# Alternating line widths from anticorrelated hyperfine modulation

## Problem 1. The frequencies of the two forms

**Lecturer:** An electron spin $S=1/2$ is coupled to two nuclei of equal spin $I$. In form A, nucleus 1 has the isotropic coupling $a_1$ and nucleus 2 has $a_2$; in form B the couplings are interchanged. Couplings and frequencies are in rad/s. We adopt the high-field Hamiltonians

$$H_A/\hbar=\omega_0S_z+S_z(a_1I_{1z}+a_2I_{2z}),\qquad H_B/\hbar=\omega_0S_z+S_z(a_2I_{1z}+a_1I_{2z}).$$

Jumps between the forms are instantaneous, independent of the spin state, and leave the spins untouched. Each form is left with probability $dt/\tau$ in a time $dt$, whatever happened before. Thus $\tau$ is the mean lifetime of each form, and both are equally populated. Find the EPR frequencies for nuclear projections $m_1$ and $m_2$.

### Solution

**Student:** The nuclei are equivalent. Shouldn't the total $M=m_1+m_2$ fix the frequency?

**Lecturer:** They are equivalent on average, but not at each instant. Define $\bar a=(a_1+a_2)/2$ and $\Delta=a_1-a_2$, and let $s(t)$ be $+1$ in A and $-1$ in B. The two couplings are then $\bar a+s\Delta/2$ and $\bar a-s\Delta/2$: one rises when the other falls. An electron spin flip conserves $m_1$ and $m_2$, so its frequency is

$$\omega(t)=\omega_0+\bar aM+s(t)\,\delta,\qquad \delta=\tfrac12\Delta\,(m_1-m_2). \tag{1}$$

The sum of the projections sets the mean position, and their difference sets the excursion about it.

## Problem 2. The random phase

**Lecturer:** Find the correlation function of $s(t)$ and the mean square of the phase $\varphi(t)=\delta\int_0^t s(t')\,dt'$. Use them to estimate the decay rate of the signal $G(t)=\langle e^{i\varphi(t)}\rangle$.

### Solution

**Student:** The lifetime is $\tau$, so I expect the correlation to decay as $e^{-t/\tau}$.

**Lecturer:** Each jump lowers one population and raises the other, so it counts twice in their difference. The probabilities obey $\dot P_A=(P_B-P_A)/\tau=-\dot P_B$, and $P_A-P_B$ therefore decays at the rate $2/\tau$. Starting from either form gives

$$\langle s(t)s(0)\rangle=e^{-2|t|/\tau}.$$

The mean phase vanishes, and its mean square is

$$\langle\varphi^2\rangle=2\delta^2\int_0^t(t-u)\,e^{-2u/\tau}\,du=\delta^2\left[\tau t-\frac{\tau^2}{2}\left(1-e^{-2t/\tau}\right)\right]. \tag{2}$$

For $t\gg\tau$ the term $\delta^2\tau t$ dominates. While the phase is small, $G\approx1-\langle\varphi^2\rangle/2\approx1-\delta^2\tau t/2$, which suggests the decay rate $\delta^2\tau/2$.

**Student:** A small-phase expansion doesn't prove that the decay stays exponential once the phase has grown.

## Problem 3. The decay without a small-phase expansion

**Lecturer:** Then find $G(t)$ at all times for $x=|\delta|\tau<1$, and take the fast limit $x\ll1$ afterwards.

### Solution

**Lecturer:** Split $G=G_A+G_B$ according to the form occupied at time $t$. Each part precesses at its own offset and is transferred by the jumps:

$$\dot G_A=i\delta G_A-\frac{G_A-G_B}{\tau},\qquad \dot G_B=-i\delta G_B+\frac{G_A-G_B}{\tau},$$

with $G_A(0)=G_B(0)=1/2$. For the difference $D=G_A-G_B$ these give $\dot G=i\delta D$ and $\dot D=i\delta G-2D/\tau$. Eliminating $D$ leaves

$$\ddot G+\frac{2}{\tau}\dot G+\delta^2G=0,\qquad G(0)=1,\quad \dot G(0)=0. \tag{3}$$

The solution is

$$G(t)=\frac{R_+e^{-R_-t}-R_-e^{-R_+t}}{R_+-R_-},\qquad R_\pm=\frac{1\pm\sqrt{1-x^2}}{\tau}.$$

**Student:** That is two exponentials, and a single $T_2$ describes one.

**Lecturer:** Expand the slow rate and the weight of the fast term:

$$R_-=\frac{\delta^2\tau}{2}\left[1+\frac{x^2}{4}+O(x^4)\right],\qquad -\frac{R_-}{R_+-R_-}=-\frac{x^2}{4}+O(x^4).$$

To leading order in $x$, the slow exponential carries all the weight and its rate is $\delta^2\tau/2$. Inserting $\delta$ from (1) gives the exchange broadening

$$\boxed{\frac{1}{T_2^{\mathrm{ex}}}=\frac{(a_1-a_2)^2(m_1-m_2)^2\,\tau}{8}},\qquad |\delta|\tau\ll1. \tag{4}$$

**Student:** So more frequent jumps produce less broadening?

**Lecturer:** Yes. A shorter stay means a smaller phase step, and by (2) the mean square phase then grows more slowly. For $m_1=m_2$ there is no step at all: $\delta=0$, and (3) gives $G=1$ for every $\tau$.

## Problem 4. The continuous-wave line

**Lecturer:** Assume a microwave field weak enough for linear response, and let all other broadening multiply the signal by $e^{-\Gamma_0t}$, with the same $\Gamma_0$ for every component. At the offset $\nu=\omega-\omega_0-\bar aM$ of the microwave frequency $\omega$, one component has the absorption shape

$$L(\nu)=\frac1\pi\,\mathrm{Re}\int_0^\infty G(t)\,e^{-pt}\,dt,\qquad p=\Gamma_0+i\nu.$$

Find its area, its height and the peak-to-peak height of its first derivative.

### Solution

**Lecturer:** The Laplace transform of (3) gives, for any $\tau$,

$$L(\nu)=\frac1\pi\,\mathrm{Re}\,\frac{p+2/\tau}{p^2+2p/\tau+\delta^2}. \tag{5}$$

By Fourier inversion its area is $G(0)=1$. In the fast limit the single exponential transforms into a Lorentzian of half-width $\Gamma$ at half height:

$$L(\nu)=\frac1\pi\frac{\Gamma}{\Gamma^2+\nu^2},\qquad \Gamma=\Gamma_0+\frac{1}{T_2^{\mathrm{ex}}}.$$

Its height is $1/(\pi\Gamma)$. The derivative $dL/d\nu$ has its extrema at $\nu=\pm\Gamma/\sqrt3$, and its peak-to-peak height is $3\sqrt3/(4\pi\Gamma^2)$.

**Student:** If the area is fixed, exchange cannot remove a line.

**Lecturer:** It lowers the line by spreading it. The absorption height falls as $1/\Gamma$, and the derivative height as $1/\Gamma^2$.

## Problem 5. Two nuclei with $I=1$

**Lecturer:** Take the nine nuclear states to be equally populated, and assume that all half-widths are much smaller than the spacing $|\bar a|$. Find the absorption heights in the fast limit and the condition for them to alternate.

### Solution

**Lecturer:** Write $W=\Delta^2\tau/8$ and $r=W/\Gamma_0$. By (4), a component has the half-width $\Gamma_0[1+r(m_1-m_2)^2]$. Adding the components at each $M$ and dividing by the height of an outer line gives:

| $M$ | States $(m_1,m_2)$ | Exchange broadening | Relative height |
|---|---|---|---|
| $\pm2$ | $(\pm1,\pm1)$ | $0$ | $1$ |
| $\pm1$ | $(\pm1,0)$, $(0,\pm1)$ | $W$, $W$ | $h_1=\dfrac{2}{1+r}$ |
| $0$ | $(0,0)$, $(1,-1)$, $(-1,1)$ | $0$, $4W$, $4W$ | $h_0=1+\dfrac{2}{1+4r}$ |

For $r\to0$ the heights are 1:2:3:2:1. Since $h_0>1$ for every $r$, and $h_1<1$ when $r>1$, the heights alternate for $r>1$. For $r\gg1$ the three components with $m_1=m_2$ dominate, and the quintet tends to the sharp pattern **1:0:1:0:1**. The areas remain 1:2:3:2:1.

**Student:** You need a short $\tau$ for the fast limit and a long $\tau$ for large $r$. Can you have both?

**Lecturer:** The largest $|\delta|$ is $|\Delta|$, so the two conditions combine into

$$\frac{8\Gamma_0}{\Delta^2}\ll\tau\ll\frac{1}{|\Delta|}. \tag{6}$$

This window exists when $|\Delta|\gg8\Gamma_0$. For lifetimes far below its lower end, the heights return to 1:2:3:2:1.

**Student:** Wouldn't any modulation of the couplings give alternation?

**Lecturer:** Let both couplings equal $\bar a+s\Delta/2$ instead. Then $\delta=\Delta M/2$ and the broadening is $WM^2$, which grows steadily toward the wings. With anticorrelated couplings a sharp component requires $m_1=m_2$, which is possible for even $M$ and impossible for odd $M$.

## Problem 6. A model of the *m*-dinitrobenzene radical anion

**Lecturer:** Represent the anion in a polar solvent by a model with two nitrogen nuclei of spin $I=1$ and no proton couplings. Assume that the solvent favours one nitro group and then the other, so that the nitrogen couplings interchange as in Problem 1. With $\gamma=g\mu_B/\hbar$, an angular-frequency interval divided by $\gamma$ is a field interval.

The assumed parameters are $g$ = 2, $a_1/\gamma$ = 0.9 mT, $a_2/\gamma$ = 0.1 mT and $\Gamma_0/\gamma$ = 0.005 mT; all results below belong to this model. Find the heights for assumed lifetimes of 0.02, 0.2 and 2 ns. Then find $\tau$ from a made-up reading in which the $M=\pm1$ lines have 0.1 times the peak-to-peak derivative height of the outer lines.

### Solution

**Lecturer:** The five lines are spaced by $\bar a/\gamma$ = 0.500 mT. The coupling difference is $\Delta$ = 1.41 × 10⁸ rad/s, and $\Gamma_0$ = 8.79 × 10⁵ s⁻¹. The ends of the window (6) are 0.355 ns, where alternation begins, and 7.11 ns. Equation (4) and the heights of Problem 5 give:

| $\tau$ (ns) | $W/\gamma$ (mT) | $r$ | $h_1$ | $h_0$ |
|---|---|---|---|---|
| 0.02 | 2.81 × 10⁻⁴ | 0.0563 | 1.89 | 2.63 |
| 0.2 | 0.00281 | 0.563 | 1.28 | 1.62 |
| 2 | 0.0281 | 5.63 | 0.302 | 1.09 |

In the first two rows the heights still rise toward the centre. In the last they alternate as 1 : 0.302 : 1.09 : 0.302 : 1.

**Student:** In that row $|\Delta|\tau$ is 0.281, and the largest half-width is 0.235 times the spacing. Are those small enough for fast exchange and separate lines?

**Lecturer:** Drop both approximations by summing (5) over all nine states and evaluating the sum at the five line positions. The relative heights become $h_1$ = 0.306 and $h_0$ = 1.08. The tabulated values agree with these within 2 percent.

The inner lines lose height as the lifetime grows: $h_0$ falls from 3 toward 1, while $h_1$ falls from 2 and drops below the outer lines at $\tau=8\Gamma_0/\Delta^2$ = 0.355 ns, where alternation begins. The plot shows both heights against $\tau$, with $a_1/\gamma$ = 0.9 mT, $a_2/\gamma$ = 0.1 mT and $\Gamma_0/\gamma$ = 0.005 mT held fixed. The fast-limit heights of Problem 5 stay close to the full sum of (5) at the line positions over the whole range.

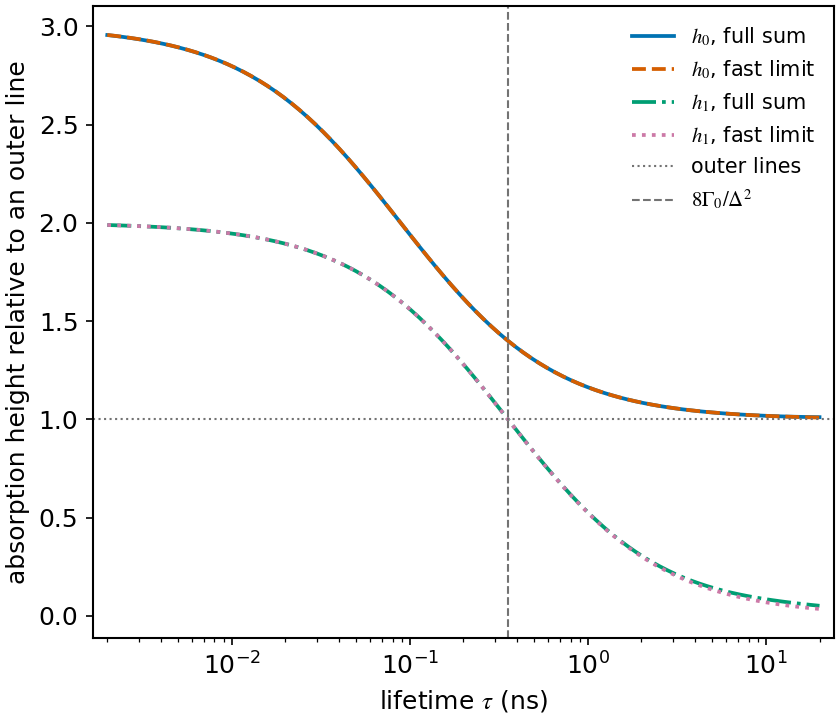

For the reading, each $M=\pm1$ line contains two components of equal width. By Problem 4, its derivative height relative to an outer line is $\rho=2/(1+r)^2$, so

$$\tau=\frac{8\Gamma_0}{\Delta^2}\left(\sqrt{\frac{2}{\rho}}-1\right).$$

The reading gives $r$ = 3.47 and $\tau$ = 1.23 ns, which lies between the ends of the window (6).

**Student:** But you had to know $\Delta$ to get that lifetime.

**Lecturer:** Yes. In the fast limit the line positions determine $\bar a$, the outer lines determine $\Gamma_0$, and the alternation determines the product $(a_1-a_2)^2\tau$. The lifetime of each solvated form follows once the difference of the two couplings is specified.